Dear colleague,

When you fit the in-plane position of the top layer of Fe(211), symmetry leaves you one lateral coordinate. A point-ion model gives the direction of the force along it: toward the hollow of the second layer. I derive both statements below, and then the size of the shift in a model crystal that carries the elastic constants of iron.

## Premises and conventions

1. The outward surface normal is $\hat z$. The crystal consists of flat layers with spacing $d$. Each layer is a two-dimensional Bravais lattice with one ion per cell of area $A$. Layer 1 is the top layer.
2. Relaxation keeps the $(1\times1)$ cell, so each layer $j$ moves rigidly. Its lateral displacement is $\mathbf u_j$ and its vertical displacement is $w_j$.
3. The energy $E$ per surface cell depends on the ion positions alone, and it is unchanged when the whole crystal is translated, rotated or reflected.
4. For the electrostatic force, the ions are point charges $Ze$ in a rigid neutralising electron background whose density depends on $z$ alone. I write $e^2$ for $q_e^2/4\pi\varepsilon_0$, where $q_e$ is the elementary charge.
5. The vector $\boldsymbol\tau_n$ is the lateral position of a top ion **relative to** an ion $n$ layers below it. The opposite convention would reverse the sign of the force formula. Since the crystal is a Bravais lattice, $\boldsymbol\tau_n=n\boldsymbol\tau$ with $\boldsymbol\tau=\boldsymbol\tau_1$, up to a lattice vector of the layer.

## The symmetry rule

Let an operation map the ideal truncated crystal onto itself, and let the $2\times2$ orthogonal matrix $R$ be its action on lateral vectors. The operation preserves heights, so it maps each layer onto itself. Applied to a crystal with displacements $(\mathbf u_j,w_j)$, it produces one with displacements $(R\mathbf u_j,w_j)$. By premise 3 the two have the same energy:

$$E(\{R\mathbf u_j\},\{w_j\})=E(\{\mathbf u_j\},\{w_j\}).$$

The lateral force on layer $j$ is $\mathbf F_j=-\partial E/\partial\mathbf u_j$. Differentiating the equality, with $R^{-1}=R^{T}$, gives

$$\mathbf F_j(\{R\mathbf u_i\},\{w_i\})=R\,\mathbf F_j(\{\mathbf u_i\},\{w_i\}).$$

In a configuration that has the symmetry, $R\mathbf u_i=\mathbf u_i$ for all $i$, and therefore

$$(R-1)\,\mathbf F_j=0. \tag{1}$$

The ideal structure, $\mathbf u_i=0$, is such a configuration. Two cases follow.

- **Rotation axis along the normal.** For a rotation by $\theta$, $\det(R-1)=4\sin^2(\theta/2)$. This is nonzero unless the rotation is trivial, so $\mathbf F_j=0$.
- **One mirror line.** With $x$ along the line, $R=\mathrm{diag}(1,-1)$. Equation (1) then gives $F_{j,y}=0$ and leaves $F_{j,x}$ free. A glide line has the same $R$ and the same consequence.

Two mirror lines in different directions combine to a rotation, so they also forbid the force. A relaxation that starts from the ideal structure and follows the forces keeps the symmetry at every step. Its lateral shifts are therefore zero if there is a rotation axis, and parallel to the mirror line if there is one mirror. The argument fixes the gradient of $E$ and not its curvature, so it does not exclude a separate minimum that breaks the symmetry spontaneously.

## What the rule says for bcc(211)

Let $a$ be the cubic lattice parameter. I choose the right-handed axes

$$\hat x=\tfrac{1}{\sqrt3}[1\bar1\bar1],\qquad \hat y=\tfrac{1}{\sqrt2}[01\bar1],\qquad \hat z=\tfrac{1}{\sqrt6}[211].$$

The point operations of a cubic lattice are the signed permutations of the cube axes. One that leaves $[211]$ fixed must keep the component 2 in place and can at most exchange the two components 1. Besides the identity, this leaves the exchange of the second and third axes. It fixes $\hat x$ and $\hat z$ and reverses $\hat y$, so it is a mirror with its line along $\hat x$. Centred on a top ion, it maps the truncated crystal onto itself. The surface thus has one mirror direction and no rotation axis, and the allowed shift lies along $\pm[1\bar1\bar1]$.

The layer lattice is rectangular, with periods $b=\sqrt3\,a/2$ along $x$ and $c=\sqrt2\,a$ along $y$. The area is $A=bc$ and the spacing is $d=a/\sqrt6$. Their product is $Ad=a^3/2$, the volume per atom, so the rectangle is a primitive cell. The lattice vector $\tfrac a2[11\bar1]$ leads up by one layer. Its components along $x,y,z$ are $b/3$, $c/2$ and $d$, which gives

$$\boldsymbol\tau=(b/3,\;c/2). \tag{2}$$

The centre of a second-layer rectangle corresponds to the offset $(b/2,c/2)$. This is the symmetric hollow, where the second layer alone has two mirror lines. From the ideal position it is reached by moving the top layer by $b/6$ along $+\hat x$.

## Energy of an ion above one layer

Let $V(\mathbf r,z)$ be the interaction energy of an ion with a layer in the plane $z=0$ that has an ion at the origin. It is periodic in the plane:

$$V=\sum_{\mathbf G}V_{\mathbf G}(z)\,e^{i\mathbf G\cdot\mathbf r},$$

where $\mathbf G$ runs over the reciprocal lattice of the layer and $G=|\mathbf G|$. The term $\mathbf G=0$ and the energy in the background depend on $z$ alone, so neither exerts a lateral force.

Poisson's equation reads $\nabla^2V=-4\pi Z^2e^2\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)\,\delta(z)$, with $\mathbf R$ the lattice vectors of the layer. For $\mathbf G\neq0$ its Fourier component is

$$V_{\mathbf G}''-G^2V_{\mathbf G}=-\frac{4\pi Z^2e^2}{A}\,\delta(z).$$

The solution that decays on both sides is $C\,e^{-G|z|}$. Its slope jumps by $-2GC$ at $z=0$, and this must equal $-4\pi Z^2e^2/A$. Hence

$$V_{\mathbf G}(z)=\frac{2\pi Z^2e^2}{A}\,\frac{e^{-G|z|}}{G}. \tag{3}$$

## The lateral force

The laterally varying energy of a top ion due to the layer $n$ steps below is, with $\pm\mathbf G$ combined,

$$v_n(\boldsymbol\tau_n)=\frac{2\pi Z^2e^2}{A}\sum_{\mathbf G\neq0}\frac{\cos(\mathbf G\cdot\boldsymbol\tau_n)}{G}\,e^{-Gnd}.$$

Moving the top layer by $\mathbf u$ changes $\boldsymbol\tau_n$ to $\boldsymbol\tau_n+\mathbf u$. The force from this layer is therefore $\mathbf f_n=-\partial v_n/\partial\boldsymbol\tau_n$. Within the top layer the ions keep their mutual distances and contribute nothing. Summing over the layers below gives the force per top ion:

$$\boxed{\;\mathbf F=\sum_{n\ge1}\mathbf f_n=\frac{2\pi Z^2e^2}{A}\sum_{n\ge1}\sum_{\mathbf G\neq0}\frac{\mathbf G}{G}\,\sin(\mathbf G\cdot\boldsymbol\tau_n)\,e^{-Gnd}\;} \tag{4}$$

With $\boldsymbol\tau_n=n\boldsymbol\tau$ the sum over $n$ is the imaginary part of a geometric series:

$$\sum_{n\ge1}\sin(n\phi)\,e^{-n\kappa}=\frac{\sin\phi}{2(\cosh\kappa-\cos\phi)},\qquad\kappa>0.$$

Setting $\phi=\mathbf G\cdot\boldsymbol\tau$ and $\kappa=Gd$ gives

$$\mathbf F=\frac{\pi Z^2e^2}{A}\sum_{\mathbf G\neq0}\frac{\mathbf G}{G}\,\frac{\sin(\mathbf G\cdot\boldsymbol\tau)}{\cosh(Gd)-\cos(\mathbf G\cdot\boldsymbol\tau)}. \tag{5}$$

## Direction of the force on bcc(211)

Here $\mathbf G=(2\pi p/b,\,2\pi q/c)$ with integers $p,q$, and equation (2) gives $\mathbf G\cdot\boldsymbol\tau_n=2\pi n(p/3+q/2)$. The terms with $q$ and $-q$ have equal sines, so the $y$ components cancel, as the mirror requires. I write the $x$ components as

$$f_n=\frac{2\pi Z^2e^2}{A}\,S_n,\qquad F=\frac{2\pi Z^2e^2}{A}\,S,\qquad S=\sum_{n\ge1}S_n.$$

The numbers $S_n$ depend on the geometry alone, because $Gd$ does not contain $a$.

| Source of the force | Dimensionless value |
|---|---|
| second layer, $S_1$ | 0.0152 |
| third layer, $S_2$ | −0.00764 |
| fourth layer, $S_3$ | 0 |
| all layers, $S$ | 0.00760 |

The fourth layer gives zero because its phase $2\pi p+3\pi q$ is a multiple of $\pi$. The second layer pushes the top layer toward the hollow, the third pushes it back, and the sum is positive. The net force points along $+[1\bar1\bar1]$, toward the hollow.

The hollow itself is not the point of zero force. If the top layer alone is moved there at fixed height, the phase for the second layer becomes $\pi(p+q)$ and its force vanishes. The sum over all layers is then −0.00755, which is negative. By continuity, the lateral force on the top layer vanishes somewhere between the ideal position and the hollow.

The dimensionless lateral force on the top layer, in the units of $S$, is plotted against the displacement of that layer along $+\hat x$, as a fraction of the distance $b/6$ to the hollow; all layer heights and the lateral positions of the deeper layers are held fixed. The contribution of the second layer alone falls to zero only at the hollow, whereas the sum over all layers changes sign on the way.

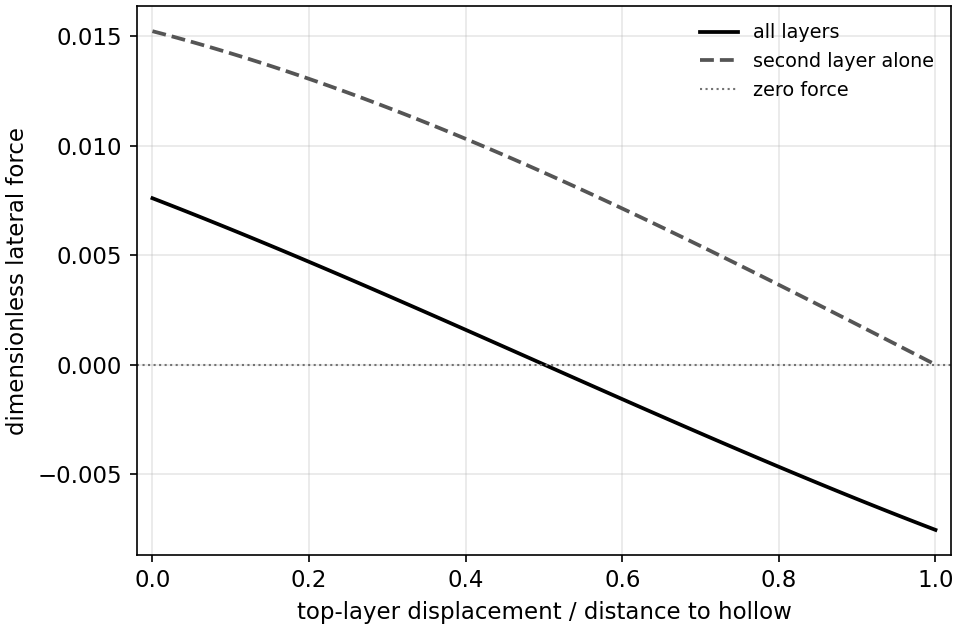

## A sum rule from cubic symmetry

The table shows a near cancellation between $S_1$ and $2S_2$. It has a reason, and the reason also tells you how deep the shifts reach.

Consider the infinite crystal in a uniform background, with the cell average of the potential set to zero. Let $W$ be its energy per ion, and let $T_{ik}=\partial W/\partial(\partial_k u_i)$ be the response to a uniform displacement gradient. Cubic symmetry requires $T=RTR^{T}$ for every cubic operation, with $R$ now a $3\times3$ matrix. The two-fold rotations about the cube axes remove the off-diagonal elements, and the three-fold rotations make the diagonal ones equal. So $T$ is a multiple of the unit matrix, and $\hat x\cdot T\hat z=0$.

Now apply the shear $u_x=\gamma z$. It leaves each layer and the spacing unchanged, and it changes the offset $\boldsymbol\tau_n$ by $n\gamma d\,\hat x$. An ion has one layer $n$ steps below and one $n$ steps above, with equal energies because $v_n$ is even. Each pair energy is shared by two ions, so $W$ contains $v_n$ once. Therefore $dW/d\gamma=-d\sum_n n f_n$, and

$$\sum_{n\ge1}n\,f_n=0. \tag{6}$$

## From force to shift

Layer $j$ of the truncated crystal feels all layers below it and $j-1$ layers above it. A layer $n$ steps above exerts $-f_n$, because its offset is reversed. The force on layer $j$ is thus $F_j=\sum_{n\ge j}f_n$, and $F_1=F$.

For the restoring force I adopt a harmonic model: the layer heights are held fixed, and neighbouring layers are joined by lateral springs of constant $k$ per cell, chosen to reproduce the bulk elastic energy. Let $s_j$ be the displacement of layer $j$ along $x$ relative to layer $j+1$. The spring below layer $j$ must balance the forces on all layers down to $j$:

$$k\,s_j=\sum_{i\le j}F_i=\sum_{n\ge1}\min(n,j)\,f_n. \tag{7}$$

For $j=1$ this is $s_1=F/k$, whatever the deeper layers do. For large $j$ the right side tends to the sum in (6), so the slip dies out in the bulk. Already in the second gap, $s_2/s_1$ is −0.0038.

To find $k$, take a shear strain $\gamma$ with displacement along $\hat x$ and gradient along $\hat z$. In the cube axes the strain is $\varepsilon_{ik}=\gamma(\hat x_i\hat z_k+\hat z_i\hat x_k)/2$. The axis vectors above give

$$\sum_i\varepsilon_{ii}^2=\frac{\gamma^2}{3},\qquad\sum_{i<k}\varepsilon_{ii}\varepsilon_{kk}=-\frac{\gamma^2}{6},\qquad\sum_{i<k}\varepsilon_{ik}^2=\frac{\gamma^2}{12}.$$

Inserted into the cubic energy density

$$\frac{C_{11}}2\sum_i\varepsilon_{ii}^2+C_{12}\sum_{i<k}\varepsilon_{ii}\varepsilon_{kk}+2C_{44}\sum_{i<k}\varepsilon_{ik}^2,$$

they give $\tfrac12\mu\gamma^2$ with

$$\mu=\frac{C_{11}-C_{12}+C_{44}}3. \tag{8}$$

One gap has volume $Ad$ per cell and slip $s=\gamma d$. Equating $\tfrac12ks^2$ with $\tfrac12\mu\gamma^2Ad$ gives $k=\mu A/d$, and hence

$$s_1=\frac{F\,d}{\mu A}=\frac{2\pi Z^2e^2\,S\,d}{\mu A^2}. \tag{9}$$

## Numbers for a model of Fe(211)

The compiled elastic constants of bcc iron at 300 K are $C_{11}$ = 232.2 GPa, $C_{12}$ = 135.6 GPa and $C_{44}$ = 117 GPa (listed by Xianwei Sha 2006). Equation (8) gives $\mu$ = 71.2 GPa.

Two further parameters are assumed: a lattice parameter $a$ = 2.9 Å and an ion charge number $Z$ = 1. The results below therefore belong to this model crystal.

- The geometry is $b$ = 2.51 Å, $d$ = 1.18 Å and $A$ = 10.3 Å$^2$.
- The force per top ion, from (5), is $F$ = 0.0667 eV/Å along $+[1\bar1\bar1]$.
- The spring constant is $k$ = 3.87 eV/Å$^2$.
- The shift of the top layer relative to the second, from (9), is $s_1$ = 0.0173 Å.

The distance to the hollow is $b/6$ = 0.419 Å, so the model's top layer covers 4.1 percent of it. Equation (9) scales as $Z^2$, so doubling the assumed charge number would make the shift four times as large. In your fit, the corresponding parameter is a single displacement of the top layer along $[1\bar1\bar1]$, and the model predicts a positive sign for it.